\section*{Model and premises}

I derive the renormalisation-group (RG) functions of the $O(N)$-symmetric $\phi^4$ theory from the simple poles of its renormalisation constants, together with the recursions that fix all higher poles. The bare field $\phi_0$ has $N$ real components in $d=4-\epsilon$ dimensions. Its statistical weight is $e^{-H}$, with
\begin{equation}
H=\int d^dx\left[\frac12(\nabla\phi_0)^2+\frac12 r_0\phi_0^2+\frac{g_0}{4!\,\kappa}\,(\phi_0^2)^2\right].
\label{eq:H}
\end{equation}
I normalise the coupling with the factor
\begin{equation}
\kappa=\frac{\epsilon\,\Gamma(\epsilon/2)\,\Gamma(1-\epsilon/2)^2}{(4\pi)^{d/2}\,\Gamma(2-\epsilon)},
\label{eq:kappa}
\end{equation}
which is analytic at $\epsilon=0$ and equals $1/(8\pi^2)$ there. In units of momentum, $g_0$ has dimension $\epsilon$ and $r_0$ has dimension 2. I define loop integrals by analytic continuation in $d$. Integrals without a scale then vanish, and the critical theory lies at $r_0=0$.

Let $\Gamma_0^{(n,l)}$ be the one-particle-irreducible vertex function with $n$ legs and $l$ insertions of $\phi_0^2/2$, taken at $r_0=0$ and stripped of its $O(N)$ tensor. Each insertion is a derivative with respect to a position-dependent $r_0$. My signs are such that at tree level $\Gamma_0^{(2,0)}=p^2$, $\Gamma_0^{(4,0)}=g_0/\kappa$ and $\Gamma_0^{(2,1)}=1$. I keep the momenta nonexceptional, meaning that no proper partial sum of them vanishes.

With an arbitrary momentum scale $\mu$, I introduce a dimensionless coupling $u$, a renormalised field $\phi$ and a renormalised temperature variable $r$ by
\begin{equation}
g_0=\mu^\epsilon u\,Z_u,\qquad \phi_0=Z_\phi^{1/2}\phi,\qquad r_0=Z_r\,r .
\label{eq:ren}
\end{equation}
The renormalised vertex functions are then
\begin{equation}
\Gamma^{(n,l)}=Z_\phi^{n/2}Z_r^{\,l}\,\Gamma_0^{(n,l)} .
\label{eq:vertex}
\end{equation}
I treat all these quantities as formal power series in $u$, and I call a series regular if none of its coefficients has a pole at $\epsilon=0$. My two premises are the content of the renormalisation theorem for this model in minimal subtraction.

\emph{Finiteness.} The three constants can be chosen so that every $\Gamma^{(n,l)}$ with $n\ge2$ is regular at fixed $u$, $\mu$ and momenta. The same constants renormalise the theory at $r>0$.

\emph{Minimality.} This can be achieved with constants that consist of 1 and pure poles,
\begin{equation}
Z_u=1+\sum_{k\ge1}\frac{a_k(u)}{\epsilon^k},\qquad
Z_X=1+\sum_{k\ge1}\frac{c_k^X(u)}{\epsilon^k},\qquad X=\phi,\ r .
\label{eq:poles}
\end{equation}
The functions $a_k$ and $c_k^X$ vanish at $u=0$ and do not depend on $\epsilon$, $\mu$, $r$ or the momenta. Each order in $u$ contains finitely many poles.

The results below hold order by order in $u$ under these premises.

\section*{The RG functions are regular}

I define the RG functions by varying $\mu$ at fixed bare parameters:
\begin{equation}
\beta=\mu\frac{du}{d\mu},\qquad
\gamma_X=\mu\frac{d\ln Z_X}{d\mu}=\beta\,\frac{d\ln Z_X}{du}.
\label{eq:def}
\end{equation}
The second form of $\gamma_X$ follows from minimality, since $Z_X$ depends on $\mu$ through $u$ and not explicitly. The bare vertex functions do not contain $\mu$. Applying $\mu\,d/d\mu$ to \eqref{eq:vertex} therefore gives the RG equation
\begin{equation}
\left[\mu\partial_\mu+\beta\,\partial_u-\frac n2\gamma_\phi-l\,\gamma_r\right]\Gamma^{(n,l)}=0 .
\label{eq:RG}
\end{equation}

The definitions \eqref{eq:def} are built from singular constants, so I have to prove that $\beta$ and $\gamma_X$ are regular. I write \eqref{eq:RG} for the two-point and four-point functions and read the result as a linear system for $\beta$ and $\gamma_\phi$:
\begin{equation}
\begin{aligned}
\beta\,\partial_u\Gamma^{(2,0)}-\gamma_\phi\,\Gamma^{(2,0)}&=-\mu\partial_\mu\Gamma^{(2,0)},\\
\beta\,\partial_u\Gamma^{(4,0)}-2\gamma_\phi\,\Gamma^{(4,0)}&=-\mu\partial_\mu\Gamma^{(4,0)} .
\end{aligned}
\label{eq:system}
\end{equation}
By finiteness, all its coefficients and both right-hand sides are regular. The tree-level values give the determinant
\begin{equation}
\Gamma^{(2,0)}\partial_u\Gamma^{(4,0)}-2\,\Gamma^{(4,0)}\partial_u\Gamma^{(2,0)}
=\frac{p^2\mu^\epsilon}{\kappa}\,\bigl[1+O(u)\bigr].
\end{equation}
Its leading term is analytic and nonzero at $\epsilon=0$, so its reciprocal, expanded as a geometric series, is regular too. Cramer's rule then shows that $\beta$ and $\gamma_\phi$ are regular. Finally, \eqref{eq:RG} with $n=2$, $l=1$ expresses $\gamma_r\Gamma^{(2,1)}$ through regular series. Since $\Gamma^{(2,1)}=1+O(u)$, I can divide by it, and $\gamma_r$ is regular as well.

\section*{The beta function from the simple pole}

A prime denotes $d/du$ at fixed $\epsilon$. Differentiating the first relation in \eqref{eq:ren} at fixed $g_0$ gives
\begin{equation}
0=\epsilon\,uZ_u+\beta\,(uZ_u)' .
\label{eq:basic}
\end{equation}
I separate the tree-level term by writing $\beta=-\epsilon u+b$. Because $(uZ_u)'=Z_u+uZ_u'$, the terms $\epsilon uZ_u$ cancel and I am left with
\begin{equation}
b\,(uZ_u)'=\epsilon\,u^2Z_u' .
\label{eq:b}
\end{equation}

Before comparing powers of $\epsilon$ I need to know how $b$ depends on $\epsilon$. By \eqref{eq:poles}, each coefficient of $\epsilon Z_u'$ in the expansion in $u$ is a polynomial in $1/\epsilon$. The same holds for $(uZ_u)'$, and for its reciprocal, because that series starts with 1. Each coefficient of $b$ is therefore a polynomial in $1/\epsilon$. But I have just shown that $b$ is regular, and a polynomial in $1/\epsilon$ without a pole is a constant. Hence $b=b(u)$ is independent of $\epsilon$.

Now I insert \eqref{eq:poles} into \eqref{eq:b} and shift the summation index on the right:
\begin{equation}
b+\sum_{k\ge1}\frac{b\,(ua_k)'}{\epsilon^k}
=u^2a_1'+\sum_{k\ge1}\frac{u^2a_{k+1}'}{\epsilon^k}.
\label{eq:compare}
\end{equation}
The terms of order $\epsilon^0$ give $b=u^2a_1'$, that is,
\begin{equation}
\boxed{\;\beta=-\epsilon u+u^2\,\frac{da_1}{du}\;}
\label{eq:beta}
\end{equation}
The terms of order $\epsilon^{-k}$ give
\begin{equation}
u^2a_{k+1}'=b\,(ua_k)',\qquad k\ge1 .
\label{eq:reca}
\end{equation}
Together with $a_{k+1}(0)=0$, this determines $a_2$ from $a_1$, then $a_3$ from $a_2$, and so on. The simple pole thus fixes both $\beta$ and the whole of $Z_u$.

\section*{The anomalous dimensions from the simple poles}

The same reasoning applies to $Z_\phi$ and $Z_r$. From \eqref{eq:def},
\begin{equation}
\gamma_X Z_X=(-\epsilon u+b)\,Z_X' .
\label{eq:gZ}
\end{equation}
Every term of $Z_X'$ carries at least one factor $1/\epsilon$, so the coefficients on the right are polynomials in $1/\epsilon$. So are those of $1/Z_X$, and hence those of $\gamma_X$. Being regular, $\gamma_X$ is independent of $\epsilon$. Inserting \eqref{eq:poles}, and dropping the label $X$ on the $c_k$, I find
\begin{equation}
\gamma_X+\sum_{k\ge1}\frac{\gamma_X c_k}{\epsilon^k}
=-uc_1'+\sum_{k\ge1}\frac{b\,c_k'-u\,c_{k+1}'}{\epsilon^k}.
\end{equation}
The terms of order $\epsilon^0$ give
\begin{equation}
\boxed{\;\gamma_X=\beta\,\frac{d\ln Z_X}{du}=-u\,\frac{dc_1^X}{du}\;}
\label{eq:gamma}
\end{equation}
and those of order $\epsilon^{-k}$ give
\begin{equation}
u\,c_{k+1}'=b\,c_k'-\gamma_X c_k,\qquad c_{k+1}(0)=0 .
\label{eq:recc}
\end{equation}
The higher poles of $Z_X$ are therefore fixed by its own simple pole and that of $Z_u$. In both \eqref{eq:beta} and \eqref{eq:gamma} the finite result arises from the product of the term $-\epsilon u$ in $\beta$ with a simple pole.

\section*{Solving the recursions}

I write $b=b_2u^2+b_3u^3+b_4u^4+\dots$. Integrating $a_1'=b/u^2$ gives
\begin{equation}
a_1=b_2u+\tfrac12b_3u^2+\tfrac13b_4u^3+\dots
\end{equation}
For $k=1$, the recursion \eqref{eq:reca} reads
\begin{equation}
a_2'=(b_2+b_3u+\dots)\left(2b_2u+\tfrac32b_3u^2+\dots\right)
=2b_2^2u+\tfrac72b_2b_3u^2+\dots ,
\end{equation}
so that $a_2=b_2^2u^2+\tfrac76b_2b_3u^3+\dots$. For general $k$, suppose that $a_k$ starts with $b_2^ku^k$. Then \eqref{eq:reca} gives $a_{k+1}'=(k+1)b_2^{k+1}u^k+\dots$, and $a_{k+1}$ starts with $b_2^{k+1}u^{k+1}$. By induction, the highest pole at order $u^k$ is $(b_2u/\epsilon)^k$. Through third order,
\begin{equation}
\begin{aligned}
Z_u=1&+\frac{b_2}{\epsilon}\,u+\left(\frac{b_2^2}{\epsilon^2}+\frac{b_3}{2\epsilon}\right)u^2\\
&+\left(\frac{b_2^3}{\epsilon^3}+\frac{7b_2b_3}{6\epsilon^2}+\frac{b_4}{3\epsilon}\right)u^3+O(u^4).
\end{aligned}
\label{eq:Zu3}
\end{equation}
Each order brings one new number, the residue of its simple pole.

Similarly, for $\gamma_X=h_1u+h_2u^2+\dots$, equation \eqref{eq:gamma} gives $c_1=-h_1u-\tfrac12h_2u^2-\dots$. The right-hand side of \eqref{eq:recc} with $k=1$ starts with $(h_1^2-b_2h_1)u^2$. If $h_1=0$, it starts with $-b_2h_2u^3$ instead. Dividing by $u$ and integrating,
\begin{equation}
\begin{aligned}
c_2&=\tfrac12h_1(h_1-b_2)\,u^2+O(u^3),\\
c_2&=-\tfrac13b_2h_2\,u^3+O(u^4)\qquad\text{if } h_1=0 .
\end{aligned}
\label{eq:c2}
\end{equation}

\section*{The two-loop integrals}

To obtain the residues for \eqref{eq:H}, I calculate the graphs through two loops. This also yields the double poles without any use of the recursions. Combining two denominators with a Feynman parameter $y$ and integrating over $k$ gives
\begin{equation}
\begin{aligned}
\int\frac{d^dk}{(2\pi)^d}\frac{1}{(k^2)^s\,[(k+p)^2]^t}
&=\frac{\Gamma(s+t-d/2)}{(4\pi)^{d/2}\Gamma(s)\Gamma(t)}\,p^{d-2s-2t}\\
&\quad\times\int_0^1dy\;y^{d/2-s-1}(1-y)^{d/2-t-1}.
\end{aligned}
\end{equation}
The last factor is Euler's beta integral. The result is $(4\pi)^{-d/2}G(s,t)\,p^{d-2s-2t}$, with
\begin{equation}
G(s,t)=\frac{\Gamma(d/2-s)\,\Gamma(d/2-t)\,\Gamma(s+t-d/2)}{\Gamma(s)\,\Gamma(t)\,\Gamma(d-s-t)} .
\label{eq:G}
\end{equation}
Definition \eqref{eq:kappa} says that $\kappa=\epsilon\,G(1,1)/(4\pi)^{d/2}$. I attach a factor $1/\kappa$ to each loop and abbreviate $\int_k=\kappa^{-1}\int d^dk/(2\pi)^d$. The one-loop bubble with total momentum $P$ is then
\begin{equation}
B(P)=\int_k\frac{1}{k^2(k+P)^2}=\frac{P^{-\epsilon}}{\epsilon}.
\end{equation}

Graphs containing a tadpole vanish, which leaves three two-loop integrals. The chain of two bubbles is $B^2$. The cone is a bubble with one vertex replaced by a bubble in a crossed channel, and the sunset is the two-point graph with three internal lines. They are, respectively,
\begin{equation}
C=\int_k\frac{B(k+q)}{k^2(k+P)^2},\qquad S=\int_k\frac{B(k)}{(k+p)^2},
\end{equation}
where $q$ is an external momentum.

The poles of $C$ do not depend on $q$. To see this, note that $B(k+q)-B(k)$ tends to $\ln(|k|/|k+q|)$ as $\epsilon\to0$ and falls off as $1/|k|$ at large $k$. Its integral against $1/[k^2(k+P)^2]$ converges in four dimensions, both at large $k$ and at the isolated singular points. I may therefore set $q=0$ at the cost of a regular term. Since $B(k)$ is a pure power, \eqref{eq:G} then evaluates both integrals:
\begin{equation}
C=\frac{P^{-2\epsilon}}{\epsilon^2}\,\frac{G(1+\epsilon/2,1)}{G(1,1)}+\text{regular},\qquad
S=\frac{p^{2-2\epsilon}}{\epsilon^2}\,\frac{G(\epsilon/2,1)}{G(1,1)} .
\end{equation}
Repeated use of $\Gamma(1+z)=z\Gamma(z)$ reduces the ratios to
\begin{equation}
\frac{G(1+\epsilon/2,1)}{G(1,1)}=\frac{(1-\epsilon)\,Q}{2-3\epsilon},\qquad
\frac{G(\epsilon/2,1)}{G(1,1)}=-\frac{\epsilon(1-\epsilon)\,Q}{(2-3\epsilon)(4-3\epsilon)},
\end{equation}
where
\begin{equation}
Q=\frac{\Gamma(1-\epsilon)^2\,\Gamma(1+\epsilon)}{\Gamma(1+\epsilon/2)^2\,\Gamma(1-\epsilon/2)\,\Gamma(1-3\epsilon/2)} .
\end{equation}
The shifts of the arguments from 1 add up to $-\epsilon$ in both numerator and denominator, so $Q=1+O(\epsilon^2)$. Hence
\begin{equation}
C=P^{-2\epsilon}\left(\frac{1}{2\epsilon^2}+\frac{1}{4\epsilon}\right)+\text{regular},\qquad
S=-\frac{p^2}{8\epsilon}+\text{regular}.
\label{eq:CS}
\end{equation}

\section*{The weights of the graphs}

The vertex carries the tensor $T=(E_1+E_2+E_3)/3$, with $E_1=\delta_{ij}\delta_{kl}$, $E_2=\delta_{ik}\delta_{jl}$ and $E_3=\delta_{il}\delta_{jk}$. I regard these as matrices from the index pair $(ij)$ to the pair $(kl)$. Then $E_2$ is the identity, $E_3^2=E_2$, $E_1^2=NE_1$ and $E_1E_3=E_3E_1=E_1$. The bubble, chain and cone carry the tensors
\begin{equation}
\begin{aligned}
T^2&=\bigl[(N+4)E_1+2(E_2+E_3)\bigr]/9,\\
T^3&=\bigl[(N^2+6N+12)E_1+4(E_2+E_3)\bigr]/27,\\
TW&=\bigl[(3N+10)E_1+(N+6)(E_2+E_3)\bigr]/27,
\end{aligned}
\end{equation}
where $W=[2E_1+(N+4)E_2+2E_3]/9$ is the crossed bubble, obtained from $T^2$ by exchanging $E_1$ and $E_2$.

I choose momenta for which all three channels have the same total momentum $P$ in magnitude. Summing a tensor over the channels then gives $3T$ times the sum of its three coefficients. The symmetry factors are $1/2$ for the bubble, $1/4$ for the chain and $1/2$ for the cone, which has two orientations in each channel. The weights of the three graphs are thus
\begin{equation}
A=\frac{N+8}{6},\qquad D=\frac{N^2+6N+20}{36},\qquad K=\frac{5N+22}{9}.
\end{equation}

For $\Gamma^{(2,1)}$, the insertion replaces a vertex that carries two external legs, so there is one channel and one orientation. Both $T$ and $W$ multiply $\delta_{ij}$ by $(N+2)/3$. With $M=(N+2)/6$, the bubble, chain and cone then have weights $M$, $M^2$ and $M$. The sunset has symmetry factor $1/6$ and tensor $T_{iklm}T_{jklm}=\delta_{ij}(N+2)/3$, so its weight is $M/3$. Each additional vertex brings a minus sign from $e^{-H}$. Through two loops,
\begin{equation}
\begin{aligned}
\Gamma_0^{(2,0)}&=p^2-\tfrac13M g_0^2\,S,\\
\kappa\,\Gamma_0^{(4,0)}&=g_0-Ag_0^2B+g_0^3\,(DB^2+KC),\\
\Gamma_0^{(2,1)}&=1-Mg_0B+g_0^2\,(M^2B^2+MC),
\end{aligned}
\label{eq:bare}
\end{equation}
where in the last line $P$ is the momentum of the insertion. The weights obey two identities that I need next:
\begin{equation}
D+\tfrac12K=A^2,\qquad M^2+\tfrac12M=\tfrac12M(M+A).
\label{eq:ident}
\end{equation}

\section*{Subtraction and the two-loop RG functions}

By \eqref{eq:CS}, the pole of $\Gamma_0^{(2,0)}/p^2$ at order $u^2$ is $Mu^2/(24\epsilon)$. The product $Z_\phi\Gamma_0^{(2,0)}$ is regular if
\begin{equation}
Z_\phi=1-\frac{M}{24\epsilon}\,u^2+O(u^3).
\label{eq:Zphi}
\end{equation}

For the four-point function I put $x=(P/\mu)^{-\epsilon}$, so that $g_0B=uZ_ux/\epsilon$ and $(1-x)/\epsilon$ is regular. I write $Z_u=1+z_1u+z_2u^2+\dots$ and expand $\kappa\mu^{-\epsilon}Z_\phi^2\Gamma_0^{(4,0)}$ using \eqref{eq:bare}. The coefficient of $u^2$ is $z_1-Ax/\epsilon$, so minimality requires $z_1=A/\epsilon$. With the first identity in \eqref{eq:ident}, the coefficient of $u^3$ is, up to regular terms,
\begin{equation}
z_2+\frac{A^2(x^2-2x)}{\epsilon^2}+\frac1\epsilon\left(\frac K4-\frac M{12}\right).
\end{equation}
Here the term in $-2x$ comes from $z_1$ inserted in the bubble, and the term in $M$ comes from $Z_\phi^2$. Now $x^2-2x=(1-x)^2-1$, and $(1-x)^2/\epsilon^2$ is regular, so the remaining poles do not depend on $P$. Cancelling them with $z_2$, and using $K/4-M/12=(3N+14)/24$, I obtain
\begin{equation}
Z_u=1+\frac A\epsilon\,u+\left(\frac{A^2}{\epsilon^2}-\frac{3N+14}{24\epsilon}\right)u^2+O(u^3).
\label{eq:Zu2}
\end{equation}

For the insertion I write $Z_\phi Z_r=1+y_1u+y_2u^2+\dots$ and multiply by $\Gamma_0^{(2,1)}$. The coefficient of $u$ is $y_1-Mx/\epsilon$, so $y_1=M/\epsilon$. With the second identity in \eqref{eq:ident}, the coefficient of $u^2$ is, up to regular terms,
\begin{equation}
y_2+\frac{M(M+A)(x^2-2x)}{2\epsilon^2}+\frac{M}{4\epsilon}.
\end{equation}
Thus $y_2=M(M+A)/(2\epsilon^2)-M/(4\epsilon)$. Dividing by \eqref{eq:Zphi} gives
\begin{equation}
Z_r=1+\frac M\epsilon\,u+\left(\frac{M(M+A)}{2\epsilon^2}-\frac{5M}{24\epsilon}\right)u^2+O(u^3).
\label{eq:Zr}
\end{equation}

I now apply \eqref{eq:beta} and \eqref{eq:gamma} to the simple poles of \eqref{eq:Zphi}, \eqref{eq:Zu2} and \eqref{eq:Zr}:
\begin{equation}
\begin{aligned}
\beta&=-\epsilon u+\frac{N+8}{6}\,u^2-\frac{3N+14}{12}\,u^3+O(u^4),\\
\gamma_\phi&=\frac{M}{12}\,u^2+O(u^3),\\
\gamma_r&=-Mu+\frac{5M}{12}\,u^2+O(u^3).
\end{aligned}
\label{eq:twoloop}
\end{equation}
Hence $b_2=A$ and $b_3=-(3N+14)/12$. The double poles, which I did not use in \eqref{eq:twoloop}, test the recursions. The graphs gave $A^2$ for the coefficient of $u^2/\epsilon^2$ in $Z_u$, which is the $b_2^2$ required by \eqref{eq:Zu3}. In $Z_r$ they gave $M(M+A)/2$, which is what \eqref{eq:c2} requires for $h_1=-M$.

\section*{Fixed point and exponents}

Solving $\beta(u^*)=0$ for the nonzero root as a series in $\epsilon$ gives
\begin{equation}
u^*=\frac{\epsilon}{b_2}-\frac{b_3}{b_2^3}\,\epsilon^2+O(\epsilon^3).
\label{eq:ustar}
\end{equation}
Near this root, $u-u^*\propto\mu^\omega$ with $\omega=\beta'(u^*)=\epsilon+b_3\epsilon^2/b_2^2+O(\epsilon^3)$. For small positive $\epsilon$, the coupling therefore approaches $u^*$ as $\mu\to0$.

At $u^*$, equation \eqref{eq:RG} makes $\Gamma^{(2,0)}$ proportional to $\mu^{\gamma_\phi(u^*)}$. Its dimension is 2, so $\Gamma^{(2,0)}\propto p^{2-\eta}$ with $\eta=\gamma_\phi(u^*)$.

The correlation length $\xi$ at $r>0$ is fixed by the bare parameters, and \eqref{eq:ren} gives $\mu\,dr/d\mu=-\gamma_r r$. At $u^*$ it thus obeys $(\mu\partial_\mu-\gamma_r r\partial_r)\xi=0$. On dimensional grounds $\xi=\mu^{-1}f(\tau)$ with $\tau=r/\mu^2$, so that $f+(2+\gamma_r)\,\tau\,df/d\tau=0$. The solution is $\xi\propto r^{-\nu}$ with $1/\nu=2+\gamma_r(u^*)$.

Substituting \eqref{eq:ustar} into \eqref{eq:twoloop} and expanding, I find, up to terms of order $\epsilon^3$,
\begin{equation}
\begin{aligned}
\eta&=\frac{N+2}{2(N+8)^2}\,\epsilon^2,\\
\nu&=\frac12+\frac{N+2}{4(N+8)}\,\epsilon+\frac{(N+2)(N^2+23N+60)}{8(N+8)^3}\,\epsilon^2,\\
\omega&=\epsilon-\frac{3(3N+14)}{(N+8)^2}\,\epsilon^2 .
\end{aligned}
\label{eq:exponents}
\end{equation}

\section*{Numerical illustration: the Heisenberg class}

As a model for the transition of RbMnF$_3$, I assume the Hamiltonian \eqref{eq:H} with $N=3$, the Heisenberg class. The numbers that follow belong to this model. Through two loops, the residues of the simple poles are
\begin{equation}
\begin{aligned}
a_1&=1.833\,u-0.9583\,u^2,\\
c_1^\phi&=-0.03472\,u^2,\\
c_1^r&=0.8333\,u-0.1736\,u^2 .
\end{aligned}
\end{equation}
One differentiation of each, according to \eqref{eq:beta} and \eqref{eq:gamma}, gives
\begin{equation}
\begin{aligned}
\beta&=-\epsilon u+1.833\,u^2-1.917\,u^3,\\
\gamma_\phi&=0.06944\,u^2,\\
\gamma_r&=-0.8333\,u+0.3472\,u^2 .
\end{aligned}
\end{equation}
The coefficient of $u^2/\epsilon^2$ in $Z_u$ is $b_2^2=3.361$, equal to the combination of graph weights $D+K/2=3.361$. Without a three-loop graph, \eqref{eq:Zu3} and \eqref{eq:c2} also give the multiple poles at order $u^3$ in $Z_u$ and $Z_\phi$:
\begin{equation}
\begin{aligned}
Z_u:&\quad\left(6.162\,\epsilon^{-3}-4.100\,\epsilon^{-2}\right)u^3,\\
Z_\phi:&\quad-0.04244\,\epsilon^{-2}\,u^3 .
\end{aligned}
\end{equation}
Through order $\epsilon^2$, the fixed point is $u^*=0.5455\,\epsilon+0.3110\,\epsilon^2$, and \eqref{eq:exponents} becomes
\begin{equation}
\begin{aligned}
\eta&=0.02066\,\epsilon^2,\\
\nu&=\tfrac12+0.1136\,\epsilon+0.0648\,\epsilon^2,\\
\omega&=\epsilon-0.5702\,\epsilon^2 .
\end{aligned}
\end{equation}
For three dimensions I evaluate these series, cut off after the $\epsilon^2$ term, at $\epsilon=1$. The second-order values for the Heisenberg model are
\begin{equation}
\eta=0.0207,\qquad \nu=0.678,\qquad \omega=0.430.
\end{equation}

How much does the two-loop term matter on the way from four dimensions to three? The plot shows $\nu$ against $\epsilon$ for $N=3$, with the series cut off after the first and after the second order. The two curves leave $\nu=1/2$ together, but at $\epsilon=1$ the second-order term raises $\nu$ from 0.614 to 0.678 and is 0.57 times the first-order term, so it is not a small correction in three dimensions.

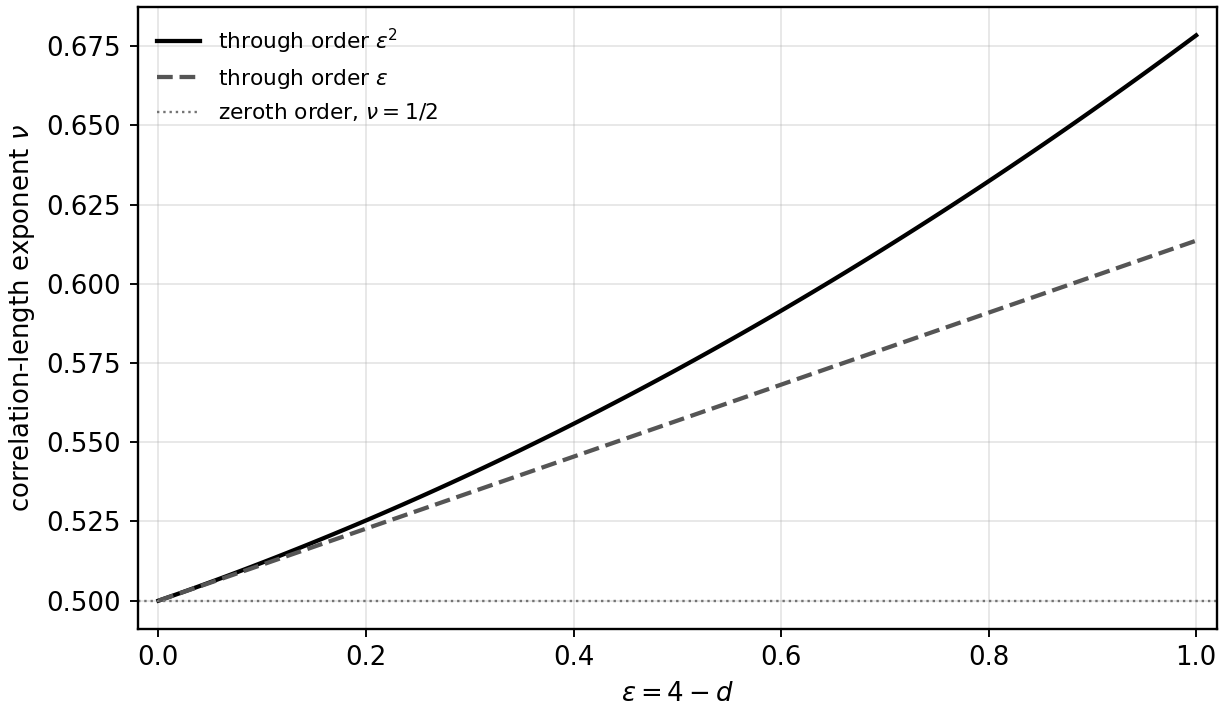

